# Appendix: Width of a moving edge under the Lax–Friedrichs scheme

## 1. Premises and statement of the result

### The sharp edge

A surface is described by its height $z=\phi(x,t)$, with the solid below it, so that it is the zero set of the level-set function $z-\phi(x,t)$. Its slope is $u=\phi_x$. If the surface recedes along its normal at a rate $R(u)$ set by its orientation, its height at fixed $x$ falls at the rate $H(u)=R(u)\sqrt{1+u^2}$, and

$$\phi_t+H(\phi_x)=0. \tag{1}$$

The Hamiltonian $H$ is taken to be a quadratic polynomial with constant second derivative $H''>0$. Two unbounded plane faces, of slope $u_L$ on the left and $u_R<u_L$ on the right, meet in a convex edge. We write $\bar u=(u_L+u_R)/2$ for the mean slope and $D=u_L-u_R>0$ for the jump.

The difference between $H$ and its chord through the two slopes is a quadratic that vanishes at $u_L$ and $u_R$ and has leading coefficient $H''/2$. Hence

$$H(u)=c+su-\frac{H''}{2}(u_L-u)(u-u_R), \tag{2}$$

where

$$s=\frac{H(u_L)-H(u_R)}{D}=H'(\bar u),\qquad c=H(u_L)-su_L=H(u_R)-su_R .$$

Let the faces cross at the origin at $t=0$. Each face solves (1) in the form $\phi=u_{L,R}\,x-H(u_{L,R})\,t$, which equals $u_{L,R}\,\xi-ct$ with $\xi=x-st$. The sharp edge is therefore

$$\phi=\min(u_L\xi,\;u_R\xi)-ct, \tag{3}$$

and it moves sideways at the speed $s$. The characteristic speeds on the two faces are $H'(u_L)=s+H''D/2$ and $H'(u_R)=s-H''D/2$. Characteristics thus run into the edge from both sides, which is the entropy condition for a convex Hamiltonian, and (3) is the viscosity solution of (1).

### The scheme

The grid has uniform spacing $h$ and time step $\Delta t$, and $\phi_j^n$ is the height at $x=jh$, $t=n\Delta t$. With the one-sided slopes $p^+=(\phi_{j+1}^n-\phi_j^n)/h$ and $p^-=(\phi_j^n-\phi_{j-1}^n)/h$, the Lax–Friedrichs scheme with forward Euler stepping is

$$\frac{\phi_j^{n+1}-\phi_j^n}{\Delta t}+H\!\left(\frac{p^++p^-}{2}\right)-\frac{\alpha}{2}\,(p^+-p^-)=0. \tag{4}$$

The dissipation coefficient $\alpha$ is a constant with the dimension of a speed, and the factor $1/2$ in front of it is part of its definition. "Small time step" means $\Delta t\to0$ at fixed $\alpha$ and $h$. Three pure numbers describe the problem:

$$\varepsilon=\frac{H''D}{2\alpha},\qquad \sigma=\frac{s}{\alpha},\qquad \lambda=\frac{\alpha\,\Delta t}{h}. \tag{5}$$

The derivatives of $\phi_j^{n+1}$ with respect to $\phi_{j\pm1}^n$ are $(\alpha\mp H')\Delta t/2h$, and its derivative with respect to $\phi_j^n$ is $1-\lambda$. We require the scheme to be monotone, meaning that these three derivatives are non-negative for slopes between $u_R$ and $u_L$. The largest value of $|H'|$ on that interval is $|s|+H''D/2$, so the requirement reads

$$|\sigma|+\varepsilon\le1,\qquad \lambda\le1. \tag{6}$$

On a plane face $p^+=p^-$, and (4) moves the face at the same rate as (1). We therefore seek a steadily translating profile $\phi=\Phi(\xi)-ct$ that joins the two faces of (3):

$$\Phi(\xi)-u_L\xi\to0\quad(\xi\to-\infty),\qquad \Phi(\xi)-u_R\xi\to0\quad(\xi\to+\infty). \tag{7}$$

### The result

The width of a slope profile $u(\xi)$ is defined as

$$W=\frac{4}{D^2}\int_{-\infty}^{\infty}(u_L-u)(u-u_R)\,d\xi. \tag{8}$$

The weight $4(u_L-u)(u-u_R)/D^2$ is one at the mean slope and zero on either face, so the sharp edge has $W=0$. The result to be derived is that, for $\lambda\ll1$ and $\varepsilon\ll1$,

$$u(\xi)=\frac{u_L+u_R}{2}-\frac D2\tanh\!\left(\frac{H''D\,\xi}{2\alpha h}\right),\qquad W=\frac{4\alpha h}{H''D}. \tag{9}$$

Route A replaces the scheme by a differential equation and integrates that equation. Route B keeps the difference equation, finds the width from the moments of its stencil, and finds the profile by summing a series of exponentials.

## 2. Route A: the modified equation

### Expansion of the scheme

Assume that the grid values are samples of a smooth function $\phi(x,t)$. Taylor expansion about a grid point gives

$$\begin{aligned}
\frac{p^++p^-}{2}&=\phi_x+\frac{h^2}{6}\phi_{xxx}+O(h^4),\\
p^+-p^-&=h\,\phi_{xx}+O(h^3),\\
\frac{\phi_j^{n+1}-\phi_j^n}{\Delta t}&=\phi_t+\frac{\Delta t}{2}\phi_{tt}+O(\Delta t^2).
\end{aligned} \tag{10}$$

The second time derivative already carries a factor $\Delta t$, so it can be evaluated from the lowest-order equation (1). Differentiating (1) with respect to $x$ gives $\phi_{xt}=-H'\phi_{xx}$, and differentiating it with respect to $t$ gives $\phi_{tt}=-H'\phi_{xt}=H'^2\phi_{xx}$. Insertion into (4) yields

$$\phi_t+H(\phi_x)=\frac12\left[\alpha h-\Delta t\,H'(\phi_x)^2\right]\phi_{xx}-\frac{h^2}{6}H'(\phi_x)\,\phi_{xxx}+\dots, \tag{11}$$

where the dots stand for terms of order $h\Delta t$, $\Delta t^2$ and $h^3$. We let $\Delta t\to0$ and keep the term of first order in $h$. This gives the modified equation and, after one differentiation, a viscous conservation law for the slope:

$$\phi_t+H(\phi_x)=\nu\,\phi_{xx},\qquad u_t+H(u)_x=\nu\,u_{xx},\qquad \nu=\frac{\alpha h}{2}. \tag{12}$$

### First integral

Put $u=U(x-vt)$ with an undetermined speed $v$, and require $U\to u_L$ on the left, $U\to u_R$ on the right and $U'\to0$ on both sides. The slope equation becomes $-vU'+H(U)'=\nu U''$, and one integration gives

$$\nu U'=H(U)-vU-C$$

with a constant $C$. The right-hand side must vanish at both $u_L$ and $u_R$. The line $C+vU$ is then the chord of $H$, so that $v=s$ and $C=c$. The smoothed edge thus travels at the speed of the sharp one, whatever the value of $\nu$. By (2),

$$\nu U'=-\frac{H''}{2}(u_L-U)(U-u_R). \tag{13}$$

The constants $u_L$ and $u_R$ solve (13), and by the uniqueness theorem for ordinary differential equations no other solution can reach them at finite $\xi$. A solution that joins them therefore stays between them. There the right-hand side is negative, so $U$ falls monotonically, in agreement with the premise $u_L>u_R$.

### Quadrature

The variables in (13) separate, and the partial fractions

$$\frac{1}{(u_L-U)(U-u_R)}=\frac1D\left(\frac{1}{u_L-U}+\frac{1}{U-u_R}\right)$$

integrate to

$$\ln\frac{U-u_R}{u_L-U}=-\frac{2(\xi-\xi_0)}{\ell},\qquad \ell=\frac{4\nu}{H''D}=\frac{2\alpha h}{H''D}=\frac{h}{\varepsilon}. \tag{14}$$

Here $\xi_0$ is the constant of integration. Solving for $U$ gives

$$U=\bar u-\frac D2\tanh\frac{\xi-\xi_0}{\ell}.$$

A further integration, with $D\ell/2=\alpha h/H''$ and a second constant $\Phi_0$, gives the height:

$$\Phi=\bar u\,\xi-\frac{\alpha h}{H''}\ln\!\left(2\cosh\frac{\xi-\xi_0}{\ell}\right)+\Phi_0 .$$

Far to the left this approaches $u_L\xi-D\xi_0/2+\Phi_0$, and far to the right it approaches $u_R\xi+D\xi_0/2+\Phi_0$. The conditions (7) then require $\xi_0=0$ and $\Phi_0=0$, and $U$ is the profile stated in (9).

### Width and depth of the rounding

On this profile $4(u_L-U)(U-u_R)/D^2=\operatorname{sech}^2(\xi/\ell)$, so the definition (8) gives

$$W=\int_{-\infty}^{\infty}\operatorname{sech}^2\frac{\xi}{\ell}\,d\xi=2\ell=\frac{4\alpha h}{H''D}, \tag{15}$$

which completes (9). The steepest gradient of the slope is $|U'(0)|=D/2\ell$, so $W$ is also the distance over which the tangent to $U$ at the centre spans the jump $D$.

Subtracting $\Phi$ from the sharp edge gives the height that the scheme removes:

$$\min(u_L\xi,u_R\xi)-\Phi(\xi)=\frac{\alpha h}{H''}\ln\!\left(1+e^{-2|\xi|/\ell}\right). \tag{16}$$

Its largest value, at $\xi=0$, is $\delta=(\alpha h/H'')\ln2$. This depth does not depend on $D$: at fixed $\alpha$, $h$ and $H''$, a flatter edge is rounded over a greater width to the same depth.

### Size of the dropped terms

Since $\ell$ is itself proportional to $h$, the power of $h$ in front of a term of (11) does not settle its size at the edge. We therefore evaluate the two dropped terms displayed in (11) on the profile and divide them by the retained term $\nu U'$. The profile has $U''/U'=-(2/\ell)\tanh(\xi/\ell)$, and (6) gives $|H'|\le\alpha$. The two ratios are

$$\frac{\Delta t\,H'^2}{\alpha h}\le\lambda,\qquad \frac{h^2|H'U''|/6}{\nu|U'|}=\frac23\,\frac{|H'|}{\alpha}\,\varepsilon\left|\tanh\frac{\xi}{\ell}\right|\le\frac23\,\varepsilon. \tag{17}$$

Both are small when $\lambda\ll1$ and $\varepsilon\ll1$. By (14) the second condition says that the edge covers many cells. Refining the grid at fixed $\alpha$ leaves $\varepsilon$, and with it the number of cells across the edge, unchanged.

## 3. Route B: the travelling wave of the difference equation

### The lattice equation

Assume that the scheme has a travelling solution

$$\phi_j^n=\Phi(jh-sn\Delta t)-cn\Delta t,$$

where $\Phi$ is continuous, satisfies the resulting difference equation for all real $\xi$, and approaches the faces (7) exponentially. The slope on which the scheme evaluates $H$ is the centred difference

$$V(\xi)=\frac{\Phi(\xi+h)-\Phi(\xi-h)}{2h},$$

and in this route $V$ takes the place of $u$ in (8). Insert the travelling solution into (4) and write $H(V)$ in the form (2). The constant $c$ cancels and leaves

$$\mathcal L\Phi=\frac{H''}{2}(u_L-V)(V-u_R), \tag{18}$$

with the linear operator

$$\mathcal L\Phi=\frac{\Phi(\xi-s\Delta t)-\Phi(\xi)}{\Delta t}+sV(\xi)-\frac{\alpha}{2h}\left[\Phi(\xi+h)-2\Phi(\xi)+\Phi(\xi-h)\right]. \tag{19}$$

This operator is a weighted sum of four shifts, $\mathcal L\Phi=\sum_i a_i\Phi(\xi+d_i)$:

| Shift $d_i$ | Weight $a_i$ |
|---|---|
| $-s\Delta t$ | $1/\Delta t$ |
| $0$ | $\alpha/h-1/\Delta t$ |
| $h$ | $(s-\alpha)/2h$ |
| $-h$ | $-(s+\alpha)/2h$ |

Its first three moments follow by addition:

$$\sum_i a_i=0,\qquad \sum_i a_id_i=0,\qquad \sum_i a_id_i^2=s^2\Delta t-\alpha h. \tag{20}$$

The first two relations show that $\mathcal L$ annihilates every linear function.

### The width from a sum rule

Integrate (18) from $-X$ to $X$. For a single shift $d$,

$$\int_{-X}^{X}\Phi(\xi+d)\,d\xi=\int_{-X}^{X}\Phi\,d\xi+\int_{X}^{X+d}\Phi\,d\xi-\int_{-X}^{-X+d}\Phi\,d\xi .$$

For large $X$ the last two integrals lie on the faces. Up to terms that vanish as $X\to\infty$, their difference is

$$u_R\left(Xd+\frac{d^2}{2}\right)-u_L\left(-Xd+\frac{d^2}{2}\right)=2\bar uXd-\frac{D}{2}d^2 .$$

Now multiply by the weights and sum over the shifts. The integral of $\Phi$ drops out by the first relation in (20), and the term proportional to $X$ drops out by the second. The third relation gives

$$\int_{-\infty}^{\infty}\mathcal L\Phi\,d\xi=\frac D2\left(\alpha h-s^2\Delta t\right).$$

By the definition (8), the integral of the right-hand side of (18) is $H''D^2W/8$. Equating the two integrals, we obtain

$$W=\frac{4\left(\alpha h-s^2\Delta t\right)}{H''D}=\frac{4\alpha h}{H''D}\,\mu,\qquad \mu=1-\sigma^2\lambda. \tag{21}$$

The conditions (6) imply $|\sigma|<1$ and hence $\mu>0$. No expansion in $\varepsilon$ or $\lambda$ has been made. As $\Delta t\to0$ the factor $\mu$ tends to one, and (21) becomes the width in (9).

### The profile as a series of exponentials

Exponentials are eigenfunctions of every shift. With $\theta=qh$, the centred difference multiplies $e^{q\xi}$ by $\sinh\theta/h$. Using $(\cosh\theta-1)/\sinh\theta=\tanh(\theta/2)$ in (19), we find

$$\mathcal Le^{q\xi}=-\frac{\alpha\sinh\theta}{h}\,g(\theta)\,e^{q\xi},\qquad g(\theta)=\tanh\frac\theta2-\sigma+\frac{1-e^{-\sigma\lambda\theta}}{\lambda\sinh\theta}. \tag{22}$$

The right-hand side of (18) is quadratic, so an exponential tail generates its own integer powers. We therefore assume that, towards the left face, the profile is a convergent series in $Z=e^{\kappa_L\xi}$ with $\kappa_L>0$:

$$\Phi=u_L\xi-Dh\sum_{m\ge1}\frac{y_mZ^m}{\sinh(m\kappa_Lh)}.$$

The coefficients are normalised so that

$$V=u_L-Dy,\qquad y=\sum_{m\ge1}y_mZ^m,$$

and $y$ is the fraction of the jump completed at $\xi$. We take $y_1>0$, so that $V$ leaves $u_L$ in the direction of $u_R$. The right-hand side of (18) equals $\alpha D\varepsilon\,y(1-y)$, and by (22) the equation becomes

$$\sum_{m\ge1}g(m\kappa_Lh)\,y_mZ^m=\varepsilon\,y(1-y). \tag{23}$$

The first power of $Z$ fixes the decay rate, and each higher power fixes one coefficient:

$$g(\kappa_Lh)=\varepsilon,\qquad \left[\frac{g(m\kappa_Lh)}{g(\kappa_Lh)}-1\right]y_m=-\sum_{r=1}^{m-1}y_r\,y_{m-r}\quad(m\ge2). \tag{24}$$

The bracket is assumed not to vanish. On the right face put $V-u_R\propto e^{-\kappa_R\xi}$ and linearise (18) in the same way. The factor $u_L-V$ then tends to $D$, and the decay rate obeys $g(-\kappa_Rh)=-\varepsilon$.

### Summation for a weak edge

The power series of $g$ begins

$$g(\theta)=\frac{\mu}{2}\,\theta-\frac{\sigma(1-\sigma^2\lambda^2)}{6}\,\theta^2+O(\theta^3). \tag{25}$$

Because $\mu>0$, the function $g$ can be inverted near zero, and we take the roots that tend to zero with $\varepsilon$. Inversion of (25) gives

$$\kappa_{L,R}\,h=\frac{2\varepsilon}{\mu}\left[1\pm\frac{2\sigma(1-\sigma^2\lambda^2)}{3\mu^2}\,\varepsilon+O(\varepsilon^2)\right], \tag{26}$$

with the upper sign for the left tail. As $\varepsilon\to0$, both rates approach $\kappa=2\varepsilon/\mu h$ in ratio. At fixed $m$ the quotient $g(m\kappa_Lh)/g(\kappa_Lh)$ tends to $m$, and the recursion in (24) becomes

$$(m-1)\,y_m=-\sum_{r=1}^{m-1}y_r\,y_{m-r}.$$

Its solution is $y_m=(-1)^{m-1}y_1^m$. To prove this by induction, suppose that it holds below $m$. Each of the $m-1$ products in the sum then equals $(-1)^my_1^m$, and division by $m-1$ gives the stated coefficient.

We assume that the limit may be taken term by term. The series is then geometric, and with $y_1=e^{-\kappa\xi_0}$ its sum is

$$y=\frac{y_1Z}{1+y_1Z}=\frac12\left[1+\tanh\frac{\kappa(\xi-\xi_0)}{2}\right].$$

The series converges for $\xi<\xi_0$, and we take its analytic continuation as the profile for the remaining $\xi$. The continuation tends to $y=1$, so it reaches the right face, a condition that was not imposed on the series.

To fix $\xi_0$, apply the shift formula used for the sum rule to the two shifts $\pm h$ that make up $V$. It shows that the integral of $V-\bar u$ from $-X$ to $X$ tends to zero. For the summed profile that integral tends to $D\xi_0$, so $\xi_0=0$. Since $\kappa/2=\varepsilon/\mu h$, the profile is

$$V(\xi)=\bar u-\frac D2\tanh\!\left[\frac{H''D\,\xi}{2\left(\alpha h-s^2\Delta t\right)}\right]. \tag{27}$$

Its width by (8) is $4/\kappa$, which agrees with the sum rule (21). As $\Delta t\to0$, (27) becomes the profile in (9), and the second derivation is complete.

## 4. An obtuse edge on a model ridge

Consider the edge between the flat top of an etched InP ridge and a sloping side face, so that $u_L=0$ and $u_R=-D$. The interior angle is $\pi-\arctan D$, which is obtuse. The etch law is an assumed model, and the numbers below belong to this model and are not properties of InP:

$$R(u)=R_0\,\frac{1+u^2/2}{\sqrt{1+u^2}},\qquad H(u)=R_0\left(1+\frac{u^2}{2}\right).$$

Then $H''=R_0$ and $s=-R_0D/2$, so the edge moves into the top face. We assume $R_0$ = 2 nm/s, $h$ = 5 nm, $\alpha$ = 2 nm/s and $\Delta t$ = 0.25 s, which give $\lambda$ = 0.10. The first condition in (6) reads $R_0D\le\alpha$, and it is met by the four jumps in the table, whose assumed values are $D$ = 0.1, 0.2, 0.4 and 0.8.

The column $W_A$ is the width (15), and $W_B$ is the lattice width (21). The decay rates are the roots of $g(\kappa_Lh)=\varepsilon$ and $g(-\kappa_Rh)=-\varepsilon$, divided by the rate $2/\ell$ of route A. The last column follows from (24) with $m=2$.

| $D$ | Angle (degrees) | $\varepsilon$ | $W_A$ (nm) | $W_B$ (nm) | $\kappa_L\ell/2$ | $\kappa_R\ell/2$ | $y_2/y_1^2$ |
|---|---|---|---|---|---|---|---|
| 0.1 | 174.3 | 0.05 | 200.00 | 199.95 | 0.9994 | 1.0028 | -1.002 |
| 0.2 | 168.7 | 0.10 | 100.00 | 99.90 | 0.9977 | 1.0112 | -1.007 |
| 0.4 | 158.2 | 0.20 | 50.00 | 49.80 | 0.9909 | 1.0478 | -1.026 |
| 0.8 | 141.3 | 0.40 | 25.00 | 24.60 | 0.9665 | 1.2689 | -1.099 |

As $D$ decreases, the last three columns approach the values $1$, $1$ and $-1$ of the profile (9). In each row the left tail decays more slowly than the right one, the sign that (26) gives for $\sigma<0$. The flattest edge is spread over 40 cells, and the depth of the rounding from (16) is $\delta$ = 3.47 nm in all four cases.

The plot below shows the two decay rates and the width of the lattice wave, each divided by its value in route A, as functions of $D$ at fixed $R_0=$ 2 nm/s, $\alpha=$ 2 nm/s and $\lambda=$ 0.10. All three ratios tend to one as the edge flattens, and with growing $D$ the right tail departs from route A much more than the width does. At $D=$ 0.8 the right decay rate is larger by 27 percent and the left one smaller by 3.3 percent, while the width is smaller by only 1.6 percent.

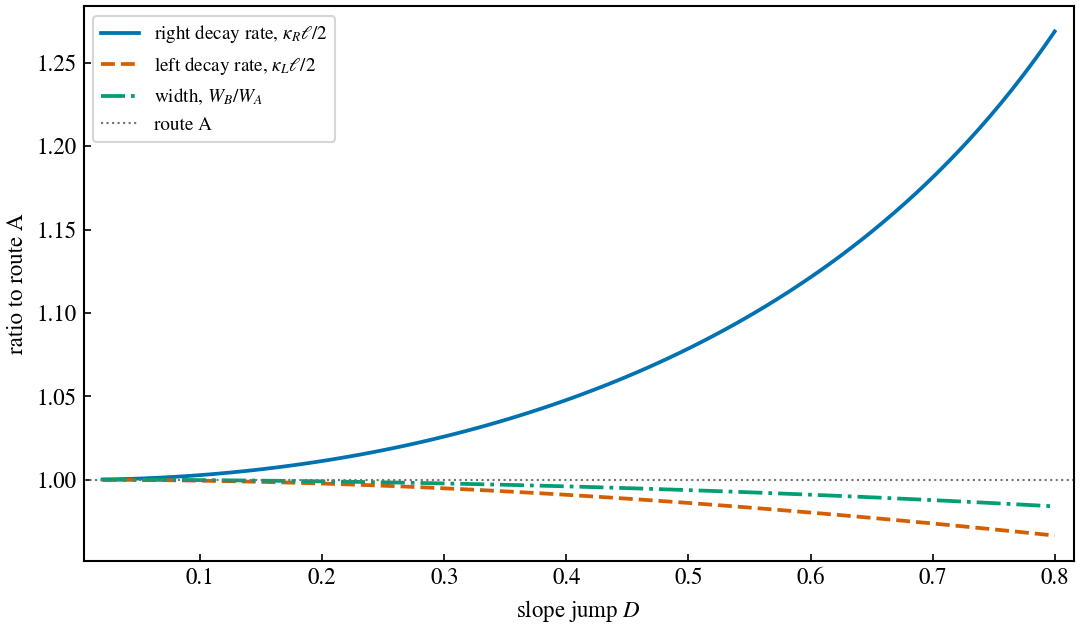

If $\alpha$ is lowered for each edge to the least value allowed by (6), $\alpha=R_0D$, then $\varepsilon=1/2$ and $\sigma=-1/2$. The sum rule gives $W=4h(1-\lambda/4)$, which at fixed $\lambda$ does not depend on $D$. The growth of the width as $1/D$ in the table is thus a consequence of holding $\alpha$ fixed while the edge flattens.

## 5. What each route assumes

### Premises common to both

1. The surface is a graph over one coordinate, and $H$ depends on the slope alone.
2. $H$ is quadratic with $H''>0$, and $u_L>u_R$. Both routes use this through the factorisation (2), which supplies the right-hand sides of (13) and (18).
3. The scheme is (4), on a uniform grid, with a constant $\alpha$ and under the conditions (6).
4. The edge is isolated between unbounded faces and translates steadily. The results describe this steady state and contain no statement about the time needed to reach it from a sharp corner.

### Premises of route A

Route A assumes that the grid values are samples of a smooth function and that the expansion (11) may be cut off after the term $\nu\phi_{xx}$. By (17), the two leading dropped terms are small relative to that term when $\lambda\ll1$ and $\varepsilon\ll1$. These two inequalities are the range in which the route yields both the profile and the width.

Within the modified equation, the existence of the travelling wave is a conclusion. The quadrature constructs the wave, shows that it is monotone, and leaves no free constant once (7) is imposed. The single parameter $\nu$ carries all the information about the grid, and the resulting profile has equal decay rates on its two sides.

### Premises of route B

Route B assumes that the difference equation has a continuous travelling solution that approaches the faces exponentially. The width (21) needs no further premise, so it holds for every $\varepsilon$ and $\lambda$ allowed by (6) for which that solution exists. It refers to the centred slope $V$. By (10), the leading difference between $V$ and the derivative of the height is $h^2U''/6$, which on the profile (9) is at most $D\varepsilon^2/6$ in magnitude. The two definitions of the slope therefore agree, relative to $D$, as $\varepsilon\to0$.

The profile (27) needs additional premises: a convergent series of exponentials with $y_1>0$ and non-vanishing brackets in (24), the limit $\varepsilon\to0$ taken term by term, and analytic continuation past the centre of the edge. It does not need a small time step, because $\lambda$ is retained in $\mu$.

### Consequences of the difference

The two conditions of route A play separate roles in route B. The condition on the time step removes the factor $\mu=1-\sigma^2\lambda$, and for this purpose $\sigma^2\lambda\ll1$ suffices. The choice $\alpha=h/\Delta t$ has $\lambda=1$ and lies outside the premises of route A, while (21) still applies and gives $\mu=1-\sigma^2$.

The condition $\varepsilon\ll1$ controls the shape. By (26), the two tails of a moving edge decay at rates whose relative difference is $4|\sigma|\varepsilon/3$ to first order in $\varepsilon$ at small time step, and a single hyperbolic tangent cannot represent two rates. The integral width is unaffected by this asymmetry: as $\Delta t\to0$, the sum rule gives $W=4\alpha h/(H''D)$ without a restriction to small $\varepsilon$.